\section{The model and its premises}

A cold plate holds a stack of parallel aluminium fins with coolant flowing between them. The stack height $H$, the fin depth $W$, the flow length $L$ and the pressure drop $\Delta p$ are fixed. The free variable is the gap $D$ between neighbouring fins. A narrow gap throttles the flow, and a wide gap leaves room for few fins, so the heat removed has a maximum in between. The method of intersecting asymptotes estimates its position from the two limits.

The premises are as follows.
\begin{enumerate}
\item The fins are isothermal at $T_w=T_0+\Delta T$, where $T_0$ is the coolant inlet temperature. Their thickness is neglected against $D$, so the stack has $H/D$ gaps, and $H\gg D$ lets this number vary continuously.
\item The flow is steady, laminar and two-dimensional, which requires $W\gg D$. Friction and heat transfer at the base and the cover are left out. In each gap the boundary-layer equations hold.
\item The coolant has constant density $\rho$, viscosity $\mu$, conductivity $k$ and specific heat $c_p$. Viscous heating is left out. With $\nu=\mu/\rho$ and $\alpha=k/(\rho c_p)$, the Prandtl number $\mathrm{Pr}=\nu/\alpha$ is of order one or larger.
\item The pressure drop $\Delta p$ is the static pressure difference between a section upstream of the stack and a section downstream where the velocity has become uniform again. Both sections have the same area, and the duct walls between them exert no friction.
\end{enumerate}

The last premise gives one force balance for all gaps. Take a control volume around one fin, bounded by the two mid-gap planes and by the upstream and downstream sections. By symmetry, the mid-gap planes carry neither shear nor a momentum flux. Continuity makes the uniform outlet speed equal to the uniform inlet speed $V$, so the momentum fluxes at the two ends cancel. The pressure force then balances the wall shear $\tau$ on the two sides of the fin:
\begin{equation}
\Delta p\,D=2\int_0^L \tau\,dx .
\label{eq:force}
\end{equation}

\section{Scaling of the spacing at fixed Prandtl number}

Define
\begin{equation}
\delta=\frac{D}{L},\qquad
\mathrm{Be}=\frac{\Delta p\,L^2}{\mu\alpha},\qquad
\Lambda=\mathrm{Be}\,\delta^4,\qquad
q_0=\frac{HWk\,\Delta T}{L}.
\label{eq:defs}
\end{equation}
Scale $x$ by $L$, the distance $y$ from a fin by $D$, the pressure by $\Delta p$, and the velocity $u$ along the fins by $U_0=\Delta p\,D^2/(\mu L)$. The transverse velocity is scaled by $U_0D/L$, as continuity demands. In the momentum equation, the ratio of the inertia scale to the viscous scale is
\begin{equation}
\frac{\rho U_0^2/L}{\mu U_0/D^2}=\frac{\Delta p\,D^4}{\mu\nu L^2}=\frac{\Lambda}{\mathrm{Pr}} .
\end{equation}
In the energy equation, the ratio of the convection scale to the conduction scale is
\begin{equation}
\frac{U_0/L}{\alpha/D^2}=\frac{\Delta p\,D^4}{\mu\alpha L^2}=\Lambda .
\end{equation}
Equation~(\ref{eq:force}) contains no further parameter after scaling, and it fixes the scaled inlet speed. The scaled fields therefore depend on $\Lambda$ and $\mathrm{Pr}$ alone.

The wall heat flux scales as $k\Delta T/D$, and the total fin area as $HWL/D$. Hence the total heat rate is
\begin{equation}
q=q_0\,\frac{\Psi(\Lambda,\mathrm{Pr})}{\delta^2}
=q_0\,\mathrm{Be}^{1/2}\,\frac{\Psi(\Lambda,\mathrm{Pr})}{\Lambda^{1/2}},
\label{eq:scaling}
\end{equation}
with a dimensionless function $\Psi$. For given $\mathrm{Be}$ and $\mathrm{Pr}$, the maximum over $D$ sits at a value $\Lambda_*(\mathrm{Pr})$, and
\begin{equation}
\frac{D_*}{L}=\Lambda_*^{1/4}\,\mathrm{Be}^{-1/4}.
\end{equation}
The exponent follows from the scaling. The two asymptotes are needed to estimate the prefactor.

\section{Narrow gaps: the coolant leaves at the fin temperature}

For $\Lambda\to0$ the velocity profile is developed over nearly the whole length. The profile that vanishes at both walls is
\begin{equation}
u=\frac{\Delta p}{2\mu L}\,y(D-y).
\end{equation}
Its wall shear is $\tau=\Delta p\,D/(2L)$, which satisfies equation~(\ref{eq:force}). Averaging over the gap gives
\begin{equation}
V=\frac1D\int_0^D u\,dy=\frac{\Delta p\,D^2}{12\mu L}.
\label{eq:V}
\end{equation}
The ratio of the cross-gap conduction time $D^2/\alpha$ to the transit time $L/V$ is
\begin{equation}
\frac{VD^2}{\alpha L}=\frac{\Lambda}{12}\to0 ,
\end{equation}
so the coolant leaves at $T_w$. The stack has the flow area $HW$, and the energy balance gives
\begin{equation}
q_a=\rho c_p V HW\,\Delta T
=q_0\,\frac{\mathrm{Be}\,\delta^2}{12}.
\label{eq:qa}
\end{equation}
The last step uses $\rho c_p=k/\alpha$ and equation~(\ref{eq:V}). In this limit the heat rate rises as $D^2$.

\section{Wide gaps: separate boundary layers}

For $\Lambda/\mathrm{Pr}\to\infty$ each fin side carries its own boundary layer under a core of speed $U$. To leading order $U$ equals $V$, because the layers fill a vanishing fraction of the gap.

\subsection{Wall shear}

Blasius's similarity solution applies to a laminar layer under a uniform stream. With $\eta=y\sqrt{U/(\nu x)}$ and $u=Uf'(\eta)$ it obeys
\begin{equation}
f'''+\tfrac12 f f''=0,\qquad f(0)=f'(0)=0,\qquad f'(\infty)=1 .
\end{equation}
Write $a=f''(0)$. To find $a$, solve the initial value problem
\begin{equation}
F'''+\tfrac12FF''=0,\qquad F(0)=F'(0)=0,\qquad F''(0)=1,
\end{equation}
and call its limiting slope $A=F'(\infty)$. The function $f(\eta)=sF(s\eta)$ satisfies the same differential equation for every constant $s$. Its slope tends to $s^2A$, so the outer condition requires $s=A^{-1/2}$, and
\begin{equation}
a=s^3=A^{-3/2}.
\end{equation}
A power series for $F$ near the wall, continued outward by integrating $F''$, gives $A=$ 2.09 and $a=$ 0.332.

The wall shear is $\tau=\mu\,\partial u/\partial y=a\rho U^2\sqrt{\nu/(Ux)}$ at $y=0$. Inserting it in equation~(\ref{eq:force}) gives
\begin{equation}
\Delta p\,D=4a\,\rho\,U^{3/2}(\nu L)^{1/2}.
\label{eq:drag}
\end{equation}
Multiplying by $L/(4a\rho\nu^2)$ turns this into an equation for the Reynolds number $\mathrm{Re}=UL/\nu$:
\begin{equation}
\mathrm{Re}^{3/2}=\frac{\Delta p\,DL}{4a\rho\nu^2}
=\frac{\mathrm{Be}\,\delta}{4a\,\mathrm{Pr}} .
\label{eq:Re}
\end{equation}
It follows that $(UD^2/(\nu L))^{3/2}=\Lambda/(4a\,\mathrm{Pr})$. The ratio of the gap to the layer thickness $\sqrt{\nu L/U}$ therefore grows without bound in this limit, as assumed.

\subsection{Wall heat flux}

Let $\theta=(T_w-T)/\Delta T$, which is 0 at the fin and 1 in the core. The energy equation becomes
\begin{equation}
\theta''+\tfrac12\mathrm{Pr}\,f\,\theta'=0 .
\end{equation}
Integrating twice and rescaling the variable from $\eta$ to $\xi=s\eta$ gives the wall slope
\begin{equation}
b=\theta'(0)=a^{1/3}\left[\int_0^\infty
\exp\!\left(-\frac{\mathrm{Pr}}2\int_0^{\xi}F(\xi')\,d\xi'\right)d\xi\right]^{-1}.
\label{eq:b}
\end{equation}
Write $b=\kappa\,a\,\mathrm{Pr}^{1/3}$. Two values of $\kappa$ follow directly.

At $\mathrm{Pr}=1$, the equation for $F$ shows that the exponential equals $F''(\xi)$. Its integral is $A=a^{-2/3}$, so $b=a$ and $\kappa=1$.

For $\mathrm{Pr}\to\infty$, the integral comes from small $\xi$, where $F\to\xi^2/2$. The exponent becomes $-\mathrm{Pr}\,\xi^3/12$, and
\begin{equation}
\kappa_\infty=\frac{A}{12^{1/3}\,\Gamma(4/3)} ,
\end{equation}
which equals 1.020. The derivation continues with general $\kappa$ and sets $\kappa=1$ at the end.

The heat flux into the coolant is $b\,k\Delta T\sqrt{U/(\nu x)}$. Integrating it over both sides of a fin and multiplying by $W$ and the number $H/D$ gives
\begin{equation}
q_b=\frac{HW}{D}\,4\kappa a\,\mathrm{Pr}^{1/3}\,k\,\Delta T\,\mathrm{Re}^{1/2}.
\label{eq:qb1}
\end{equation}
Equation~(\ref{eq:Re}) supplies $\mathrm{Re}^{1/2}=[\mathrm{Be}\,\delta/(4a\,\mathrm{Pr})]^{1/3}$. The Prandtl number cancels apart from its effect on $\kappa$:
\begin{equation}
q_b=q_0\,\kappa\,(4a)^{2/3}\,\mathrm{Be}^{1/3}\,\delta^{-2/3}.
\label{eq:qb}
\end{equation}
In this limit the heat rate falls as $D^{-2/3}$.

\section{Intersecting the asymptotes}

The heat rate $q(D)$ is positive. It tends to zero as $D^2$ for narrow gaps and as $D^{-2/3}$ for wide gaps. A continuous curve with these ends has a maximum at a finite gap. The estimate places it where the two asymptotes cross. Equating~(\ref{eq:qa}) and~(\ref{eq:qb}),
\begin{equation}
\frac{\mathrm{Be}\,\delta^2}{12}
=\kappa\,(4a)^{2/3}\,\mathrm{Be}^{1/3}\,\delta^{-2/3}
\quad\Longrightarrow\quad
\delta^{8/3}=12\,\kappa\,(4a)^{2/3}\,\mathrm{Be}^{-2/3}.
\end{equation}
Raising both sides to the power $3/8$ gives
\begin{equation}
\frac{D_{\mathrm{opt}}}{L}\simeq(12\kappa)^{3/8}(4a)^{1/4}\,\mathrm{Be}^{-1/4}.
\end{equation}
With $\kappa=1$ this is
\begin{equation}
\boxed{\;\frac{D_{\mathrm{opt}}}{L}\simeq 2.73\;\mathrm{Be}^{-1/4},
\qquad \mathrm{Be}=\frac{\Delta p\,L^2}{\mu\alpha}\;}
\label{eq:result}
\end{equation}
Replacing $\kappa=1$ by $\kappa_\infty$ raises the prefactor by 0.75 percent.

Since $\mathrm{Be}$ contains $\Delta p\,L^2$, the estimated gap itself varies as
\begin{equation}
D_{\mathrm{opt}}\propto L^{1/2}\left(\frac{\mu\alpha}{\Delta p}\right)^{1/4}.
\end{equation}
A sixteenfold pressure drop halves the gap, and a fourfold flow length doubles it.

At the crossing, $\Lambda/12=$ 4.60. This is larger than 1, whereas the narrow-gap limit assumed that it tends to zero. The crossing thus lies outside the domain of that asymptote, and the prefactor is an estimate of the optimum, not a solution of the full problem.

\section{A check for coolants with a large Prandtl number}

When $\mathrm{Pr}\gg1$, there is a range of gaps with $\Lambda/\mathrm{Pr}\ll1$ but $\Lambda\gg1$. The velocity is then developed while the thermal layers are still thin. Separate velocity boundary layers do not exist there, so equation~(\ref{eq:qb}) needs a separate check.

Close to the wall, the developed velocity is $u=\gamma y$ with
\begin{equation}
\gamma=\frac{\Delta p\,D}{2\mu L}.
\end{equation}
The energy equation in the thin thermal layer is
\begin{equation}
\gamma y\,\frac{\partial\theta}{\partial x}=\alpha\,\frac{\partial^2\theta}{\partial y^2}.
\end{equation}
Its solution with $\theta=0$ at the wall and $\theta=1$ outside the layer is L\'ev\^eque's:
\begin{equation}
\theta=\frac1{\Gamma(4/3)}\int_0^{\zeta}e^{-t^3}dt,\qquad
\zeta=y\left(\frac{\gamma}{9\alpha x}\right)^{1/3}.
\end{equation}
The wall flux is $k\Delta T\,[\gamma/(9\alpha x)]^{1/3}/\Gamma(4/3)$. Integration over $x$ uses $\int_0^L x^{-1/3}dx=\tfrac32L^{2/3}$. Summing over both sides of all fins gives
\begin{equation}
q_c=q_0\,C\,\mathrm{Be}^{1/3}\delta^{-2/3},\qquad
C=\frac{3}{18^{1/3}\,\Gamma(4/3)} .
\label{eq:qc}
\end{equation}
The powers agree with those of $q_b$. The prefactor $C$ is 1.28, compared with $(4a)^{2/3}=$ 1.21 for separate velocity layers and $\kappa=1$. Crossing $q_c$ with $q_a$ gives $D/L=(12C)^{3/8}\mathrm{Be}^{-1/4}$, whose prefactor is 2.79. Both descriptions of the flow therefore lead to the same scaling and to nearby prefactors.

\section{Numerical illustration: aluminium fins with water--glycol}

Consider a model cold plate with thin isothermal aluminium fins. The flow length is $L=$ 50 mm, the stack height is $H=$ 50 mm, the fin depth is $W=$ 10 mm, and the pressure drop is $\Delta p=$ 1 kPa. The fins are $\Delta T=$ 20 K above the coolant inlet.

The water--glycol coolant is represented by assumed round properties: density 1050 kg/m$^3$, viscosity 2 mPa\,s, conductivity 0.4 W/(m\,K) and specific heat 3500 J/(kg\,K). The results below are those of this model.

\textbf{Fluid groups.} The thermal diffusivity is $\alpha=k/(\rho c_p)=$ 1.09 × 10⁻⁷ m$^2$/s, and the Prandtl number is $\mathrm{Pr}=\mu c_p/k=$ 17.5. Equation~(\ref{eq:b}) gives $\kappa=$ 1.019 at this Prandtl number, which lies between the two values found above.

\textbf{Pressure-drop number.} From equation~(\ref{eq:defs}), $\mathrm{Be}=$ 1.15 × 10¹⁰.

\textbf{Spacing.} Equation~(\ref{eq:result}) gives
\begin{equation}
D_{\mathrm{opt}}\simeq 0.416\ \mathrm{mm}.
\end{equation}
The stack then has about 120 gaps, and $W/D=$ 24.

\textbf{State of the flow.} The development group for the velocity is $VD^2/(\nu L)=\Lambda/(12\,\mathrm{Pr})=$ 0.26, while the thermal group $VD^2/(\alpha L)$ is 4.60. The first is below 1 and the second above it, so the check with developed velocity is the relevant one here. Its prefactor gives a gap of 0.426 mm, which is 2.2 percent wider than the value from equation~(\ref{eq:result}).

\textbf{Scales of flow and heat.} At $D_{\mathrm{opt}}$, equation~(\ref{eq:V}) gives a mean speed of 0.144 m/s. The asymptotes cross at
\begin{equation}
q_a=q_b= 5.31\ \mathrm{kW}.
\end{equation}
This is the ordinate of the crossing and serves as a scale for the heat rate. It is not the heat rate of the full flow problem at that gap.

\textbf{Direction of error.} Measured from the crossing, halving the gap lowers the narrow-gap asymptote by a factor of 4. Doubling the gap lowers the wide-gap asymptote by a factor of $2^{2/3}$, or 1.59. On the asymptotes, a gap that is too narrow by a given factor therefore costs more heat removal than one that is too wide by the same factor.

The gap $D$ is varied in the plot of the two asymptotes $q_a$ and $q_b$, the latter with $\kappa=1$, while the coolant properties, $L=$ 50 mm, $H=$ 50 mm, $W=$ 10 mm, $\Delta p=$ 1 kPa and $\Delta T=$ 20 K stay fixed. The lines cross at $D_{\mathrm{opt}}\simeq$ 0.416 mm, and on logarithmic axes $q_a$ falls more steeply towards narrow gaps than $q_b$ does towards wide ones.

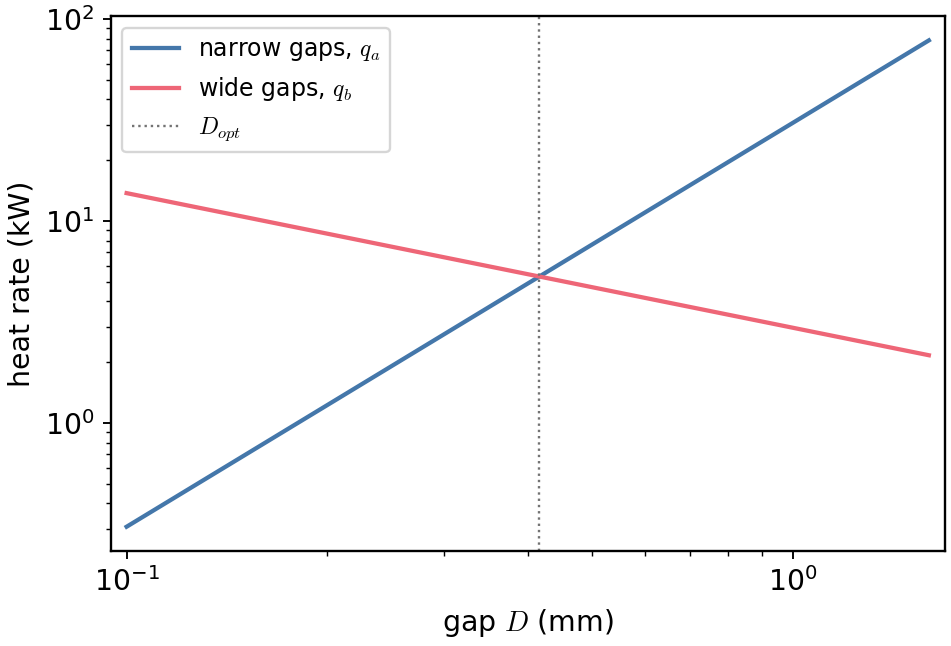

